# Gain and high level of an n-channel polysilicon inverter with a diode-connected load

An inverter on glass uses two n-channel enhancement thin-film transistors (TFTs). The driver has its source at ground, its gate at the input $V_{in}$ and its drain at the output $V_{out}$. The load has its gate and drain tied to the supply $V_{DD}$ and its source at the output. With both transistors saturated, the voltage gain is

$$
A_v=\frac{dV_{out}}{dV_{in}}=-\sqrt{\frac{(W/L)_D}{(W/L)_L}},
$$

and the static high output is

$$
V_{OH}=V_{DD}-V_T .
$$

Subscripts $D$ and $L$ denote driver and load. The first derivation solves the balance of terminal currents for the transfer line with both transistors saturated. The second follows the channel charge through a small change of input, and then through the charging of the output node.

## Conventions and common premises

Voltages are measured from ground. Drain current is positive when it flows from drain to source inside the transistor. Width is $W$, channel length is $L$, and

$$
S_D=(W/L)_D,\qquad S_L=(W/L)_L,\qquad r=S_D/S_L .
$$

Both transistors have electron mobility $\mu$, gate capacitance per area $C_i$ and threshold $V_T>0$. The threshold does not depend on the source potential. A transistor whose gate-source voltage is at or below $V_T$ carries no current. No direct current leaves the output node for the next stage, and $V_{DD}>V_T$.

The static high output is the level reached by the output from below when the driver turns off. This definition is needed because a range of output voltages gives zero current in both transistors, as the first derivation shows.

## First derivation: balance of terminal currents

### The transfer line

The premise about the transistors is the saturated square law without output conductance:

$$
I=\frac{\mu C_i}{2}\,\frac{W}{L}\,(V_{GS}-V_T)^2 .
$$

The gate-source voltages are $V_{in}$ for the driver and $V_{DD}-V_{out}$ for the load. Their currents are therefore

$$
I_D=\frac{\mu C_i S_D}{2}(V_{in}-V_T)^2,
$$

$$
I_L=\frac{\mu C_i S_L}{2}(V_{DD}-V_{out}-V_T)^2 .
$$

In a static state no charge accumulates on the output node, so $I_D=I_L$. The common factor $\mu C_i/2$ cancels:

$$
S_D(V_{in}-V_T)^2=S_L(V_{DD}-V_T-V_{out})^2 .
$$

Both transistors conduct, so both brackets are positive. Taking the positive square root on each side gives

$$
\sqrt r\,(V_{in}-V_T)=V_{DD}-V_T-V_{out},
$$

and hence

$$
V_{out}=V_{DD}-V_T-\sqrt r\,(V_{in}-V_T).
$$

This is a straight line in $V_{in}$. Differentiation gives $A_v=-\sqrt r$, which is the stated gain. Since the slope is constant, the same ratio holds for finite input steps that keep both transistors saturated.

### The saturated interval

The load has $V_{DS}=V_{GS}$. Because $V_T>0$, this exceeds $V_{GS}-V_T$, so the load is saturated whenever it conducts.

The driver is saturated if $V_{out}\ge V_{in}-V_T$. Substituting the straight line gives

$$
V_{DD}-V_T\ge(1+\sqrt r)(V_{in}-V_T).
$$

The gain formula therefore applies for

$$
V_T<V_{in}<V_T+\frac{V_{DD}-V_T}{1+\sqrt r}.
$$

At the upper edge, the output equals the driver overdrive $V_{in}-V_T$, so

$$
V_{out}=\frac{V_{DD}-V_T}{1+\sqrt r}.
$$

A larger $r$ makes the transfer line steeper and narrows the input interval in which it applies.

### The high output

Let the input fall slowly towards $V_T$. The last term of the transfer line tends to zero, and

$$
\lim_{V_{in}\to V_T^+}V_{out}=V_{DD}-V_T .
$$

Below threshold the driver current is zero. The static balance then requires zero load current, which means

$$
V_{DD}-V_{out}\le V_T .
$$

Every output between $V_{DD}-V_T$ and $V_{DD}$ meets this condition. The slow sweep selects the lower end of that range: the output arrives there as the input reaches threshold, and no current moves it afterwards. Thus $V_{OH}=V_{DD}-V_T$.

## Second derivation: channel charge and node charging

### Current from the source-end charge

This route starts from the mobile charge in the channel. Let $x$ run from source to drain, and let $V(x)$ be the channel potential relative to the source. The magnitude of the electron charge per area is

$$
q(x)=C_i\,[V_{GS}-V_T-V(x)] .
$$

The gradual-channel premise makes this relation local. With drift alone, the current is

$$
I=W\mu q\frac{dV}{dx}.
$$

The charge relation gives $dV=-dq/C_i$, so

$$
I\,dx=-\frac{W\mu}{C_i}\,q\,dq .
$$

In saturation the charge falls from $q_S$ at the source to zero at the drain end. The conducting channel is taken to keep its length $L$, which removes output conductance. Integration along the channel gives

$$
I=\frac{\mu}{2C_i}\frac{W}{L}\,q_S^2,
\qquad q_S=C_i(V_{GS}-V_T).
$$

A small change $\delta V_{GS}$ changes the source-end charge by $C_i\,\delta V_{GS}$. The current therefore changes by

$$
\delta I=\frac{\mu}{C_i}\frac{W}{L}q_S\,\delta q_S
=g\,\delta V_{GS},
\qquad g=\mu\frac{W}{L}q_S .
$$

The transconductance $g$ is thus proportional to the charge at the source end.

### Gain from two small currents

Raising the input by $\delta V_{in}$ raises the driver current by $g_D\,\delta V_{in}$. Raising the output by $\delta V_{out}$ reduces the gate-source voltage of the load by the same amount, so the load current changes by $-g_L\,\delta V_{out}$.

Let the output node have a constant capacitance $C_n$ to fixed potentials. After a small input step, with the input then held constant,

$$
C_n\frac{d(\delta V_{out})}{dt}
=-g_L\,\delta V_{out}-g_D\,\delta V_{in}.
$$

Since $g_L>0$, the deviation from the new static value decays exponentially with time constant $C_n/g_L$. Setting the time derivative to zero gives that static value:

$$
A_v=\frac{\delta V_{out}}{\delta V_{in}}
=-\frac{g_D}{g_L}
=-\frac{S_D q_D}{S_L q_L}.
$$

Here $q_D$ and $q_L$ are the source-end charges of driver and load. Before the step both transistors carried the same current, hence

$$
S_Dq_D^2=S_Lq_L^2,
\qquad
\frac{q_D}{q_L}=\sqrt{\frac{S_L}{S_D}} .
$$

Substitution gives

$$
A_v=-\frac{S_D}{S_L}\sqrt{\frac{S_L}{S_D}}
=-\sqrt{\frac{S_D}{S_L}} .
$$

The square root has a direct reading. The driver gains transconductance in proportion to its larger $W/L$, but at equal current it has a smaller source-end charge when $r>1$. The second factor takes back the square root of the first.

### The high output from charging

Now the driver is off, and the output starts below $V_{DD}-V_T$. Define the remaining gap

$$
u=V_{DD}-V_T-V_{out}>0 .
$$

The source-end charge of the load is $C_i u$, so its current is $\mu C_iS_Lu^2/2$. This current charges the output node. Since $du/dt=-dV_{out}/dt$,

$$
\frac{du}{dt}=-b\,u^2,
\qquad b=\frac{\mu C_iS_L}{2C_n}.
$$

Separating the variables gives $d(1/u)/dt=b$. With initial gap $u_0$, the solution is

$$
u(t)=\frac{u_0}{1+b\,u_0t}.
$$

The gap remains positive at every finite time and tends to zero as $t\to\infty$. The output therefore approaches $V_{DD}-V_T$ from below, which is $V_{OH}$.

The time needed to reduce the gap from $u_0$ to $\delta$ is

$$
t_\delta=\frac{1}{b}\left(\frac{1}{\delta}-\frac{1}{u_0}\right).
$$

The approach is algebraic: halving the permitted gap multiplies the charging time by $2+\delta/(u_0-\delta)$, which is slightly more than two for $\delta\ll u_0$. The loss of $V_T$ arises because the load turns off its own channel as its source rises.

## What each route assumes

| Question | Current balance | Channel charge |
|---|---|---|
| Starting point | Saturated square law for the terminals | Local gate control, constant mobility and drift |
| Output conductance | Absent from the current law | Removed by a fixed conducting length |
| Way to the gain | Slope of the full transfer line | Ratio of transconductances at one bias |
| Way to the high level | Slow input sweep to threshold | Charging from below with the driver off |
| Node capacitance | Not used | Constant and positive |

Both routes use equal mobility and equal gate capacitance. If these differ, the first current balance contains $\mu_DC_{i,D}S_D$ and $\mu_LC_{i,L}S_L$, and the same algebra gives

$$
A_v=-\sqrt{\frac{\mu_DC_{i,D}S_D}{\mu_LC_{i,L}S_L}} .
$$

Equal thresholds are not needed for the gain. With separate constants $V_{T,D}$ and $V_{T,L}$, the transfer line becomes

$$
V_{out}=V_{DD}-V_{T,L}-\sqrt r\,(V_{in}-V_{T,D}).
$$

Its slope is unchanged, and the high output contains the threshold of the load.

The square root depends on the quadratic current law. If both saturated currents instead follow $S(V_{GS}-V_T)^m$ with the same prefactor and the same $m>0$, the balance gives

$$
V_{DD}-V_T-V_{out}=r^{1/m}(V_{in}-V_T),
$$

so the gain becomes $-r^{1/m}$. Setting $m=2$ restores the result of both derivations.

## A worked model inverter

The supply is 10 V. The driver has $W/L$ = 60 µm / 6 µm, and the load has 6 µm / 12 µm. Both transistors have an assumed threshold of 1.5 V. The results below belong to this model.

The geometry ratio is $r$ = 20, so the gain is −4.47. The static high output is 8.50 V. The gain applies for inputs between 1.5 V and 3.05 V. At an input of 2.5 V, inside this interval, the output is 4.03 V.

The switching point $V_M$ is the voltage at which input and output are equal. Setting $V_{in}=V_{out}=V_M$ in the transfer line gives

$$
V_M=\frac{V_{DD}-V_T+\sqrt r\,V_T}{1+\sqrt r},
$$

which is 2.78 V here. It lies inside the saturated interval.

### Does the lost threshold break a chain of inverters?

Let an identical stage supply the high input, so that $V_{in}=V_{DD}-V_T$. The driver overdrive is then

$$
B=V_{DD}-2V_T .
$$

In this model $B$ exceeds the overdrive at the edge of saturation, so the driver leaves saturation. Integrating the channel charge from zero to $V_{out}$ gives its current:

$$
I_D=\mu C_iS_D\left(BV_{out}-\frac{V_{out}^2}{2}\right).
$$

With $A=V_{DD}-V_T$, equality with the load current gives

$$
(1+r)V_{out}^2-2(A+rB)V_{out}+A^2=0 .
$$

The left side is positive at $V_{out}=0$. At $V_{out}=B$ it equals $(A-B)^2-rB^2$, which is negative because $B>A/(1+\sqrt r)$ and $B<A$. The smaller root therefore lies between zero and $B$, as the unsaturated driver requires:

$$
V_{OL}=\frac{A+rB-\sqrt{(A+rB)^2-(1+r)A^2}}{1+r}.
$$

For the model, $V_{OL}$ = 0.248 V. This is below the threshold, so it turns off the driver of the following stage. That stage charges again towards $V_{DD}-V_T$. The threshold is therefore lost once in each high level and does not accumulate along the chain.

Both transfer curves start from the same high output, but the one with the larger $r$ falls more steeply and ends at a lower output; each leaves its straight line where it meets the driver saturation limit $V_{out}=V_{in}-V_T$. The static output is plotted against the input for $r$ = 20 and $r=4$, with $V_{DD}$ = 10 V and $V_T$ = 1.5 V held fixed. Beyond the saturation limit, the curves follow the smaller root of the quadratic above with $B$ replaced by $V_{in}-V_T$.

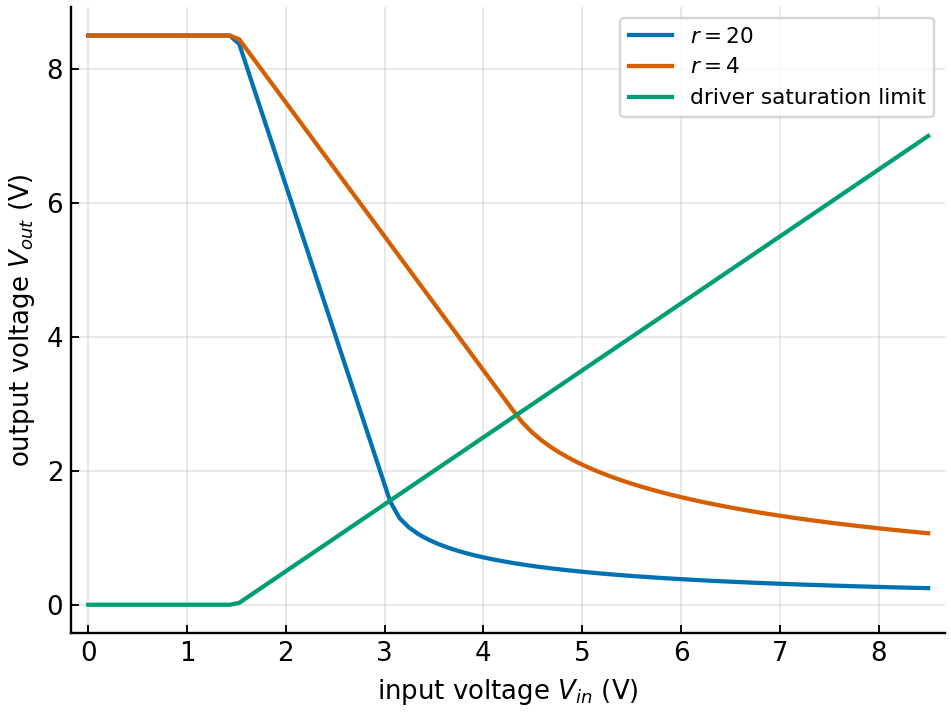

### What does more gain cost?

A gain magnitude of 6 needs $r$ = 36. With the load and the driver length unchanged, the driver width becomes 108 µm. At fixed load and driver length, the driver width rises with the square of the gain.

The ratio can also be raised by reducing $S_L$. The charging constant $b$ is proportional to $S_L$, so at fixed $C_n$ and fixed initial and final gaps this lengthens the rise in inverse proportion to $S_L$.

For a time estimate, take an assumed mobility of 100 cm²/(V s) and an assumed node capacitance equal to that of 2000 µm² of gate oxide. With $C_n=C_ia$, where $a$ is this area, the oxide capacitance cancels:

$$
b=\frac{\mu S_L}{2a}.
$$

Starting from $V_{OL}$, the original load halves the gap in 96.9 ns. Reaching a gap of 0.1 V takes 7900 ns. At fixed $b$ and initial gap, the charging time depends on the permitted gap below $V_{DD}-V_T$.